Put a hydrogen atom in a weak static field and its polarizability tells how far the charge cloud yields. Place two such atoms far apart, with no field at all, and they attract; one term of their energy is $-C_8/R^8$, where $R$ is the distance between the nuclei. The first quantity belongs to one atom in an applied field, the second to the force between two atoms. They are joined by

$$C_8=\frac{15}{\pi}\int_0^\infty \alpha_1(iu)\,\alpha_2(iu)\,du ,$$

in atomic units, where $\alpha_1$ and $\alpha_2$ are the dipole and quadrupole polarizabilities. The imaginary frequency $iu$ stands for a field that grows as $e^{ut}$: the faster the growth, the weaker the response. The figure shows how the integral fills up as its upper limit is raised.

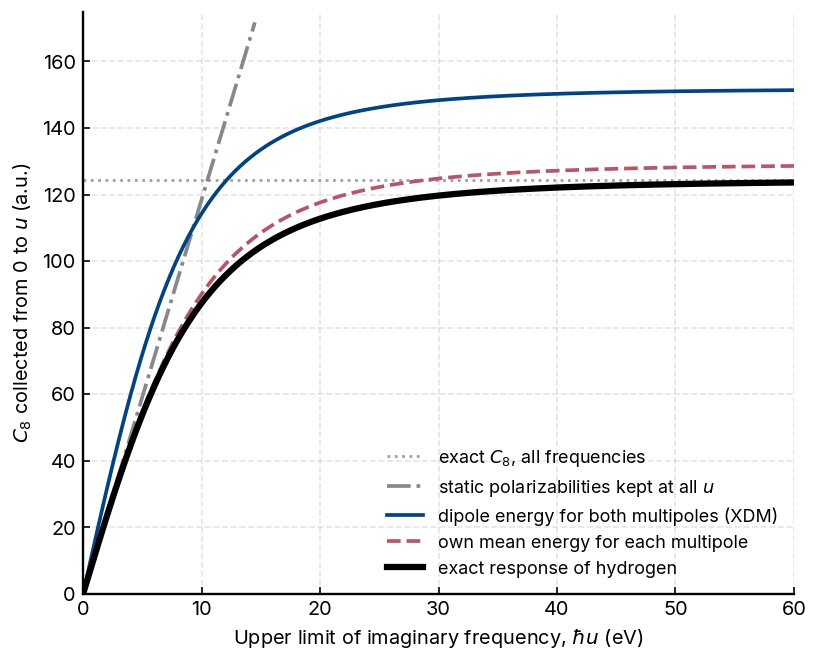

Begin at the origin, where the black curve and the grey line run together. Their common slope is $(15/\pi)\,\alpha_1(0)\,\alpha_2(0)$, and static fields alone determine it: a uniform field gives $\alpha_1(0)=4.5$, a field gradient gives $\alpha_2(0)=15$. The force between the atoms is at the other end of the black curve, in the height at which it levels off. The slope and the final height are therefore related by a single frequency. To find it, follow the grey line up to the dotted one and read the crossing on the horizontal axis. Call this value $\hbar u^*$. Then

$$C_8=\frac{15}{\pi}\,\alpha_1(0)\,\alpha_2(0)\,u^* .$$

If both atoms kept their full static response up to $u^*$ and then lost it abruptly, they would attract with the same $C_8$. The true response fades gradually: at $u^*$ the black curve still has more than a quarter of its climb ahead.

What sets $u^*$? Suppose that each multipole responds as though it had one excitation energy, $\Delta_1$ or $\Delta_2$. The integral then gives

$$\hbar u^*=\frac{\pi}{2}\,\frac{\Delta_1\Delta_2}{\Delta_1+\Delta_2}.$$

For hydrogen, the static polarizabilities and the size of the electron cloud fix these mean energies at 12.09 eV and 16.33 eV, so that $\hbar u^*\approx10.9$ eV. Compare this with your crossing. The estimate is slightly too large, and the dashed curve shows the consequence: it starts with the correct slope but levels off about 4 % too high. Its error lies entirely in the width of the frequency window, because a single energy has replaced a whole spectrum of excitations.

The blue curve goes wrong in another way. It belongs to the exchange-hole dipole moment model (XDM), which assigns the dipole energy, 12.09 eV, to both multipoles. For hydrogen the model has the correct size of the electron cloud, but a cloud of given size yields more easily when its excitation energy is lower. The static quadrupole polarizability implied by the model is thus too large by the factor $16.33/12.09=1.35$, which is why the blue curve leaves the origin more steeply than the black one.

Yet its final height is not 35 % too large. The same low energy also makes the response fade sooner, and the model's own window is only $(\pi/4)\times12.09=9.5$ eV wide. Divide 9.5 eV by the crossing that you read, and multiply by 1.35. The result is the ratio of the blue plateau to the black one, an excess of about 22 %. Part of the error in the static response has been cancelled by an opposite error in the window.

This gives a way to examine any model of $C_8$ for two like atoms. Its initial slope can be tested on a single atom in static fields, before a second atom is brought into the problem. Agreement in the final height alone is a weaker test, since a slope that is too steep can be offset by a window that is too narrow. The relation itself holds for atoms far enough apart that their electron clouds do not overlap; closer in, $-C_8/R^8$ no longer describes this part of the attraction without a correction.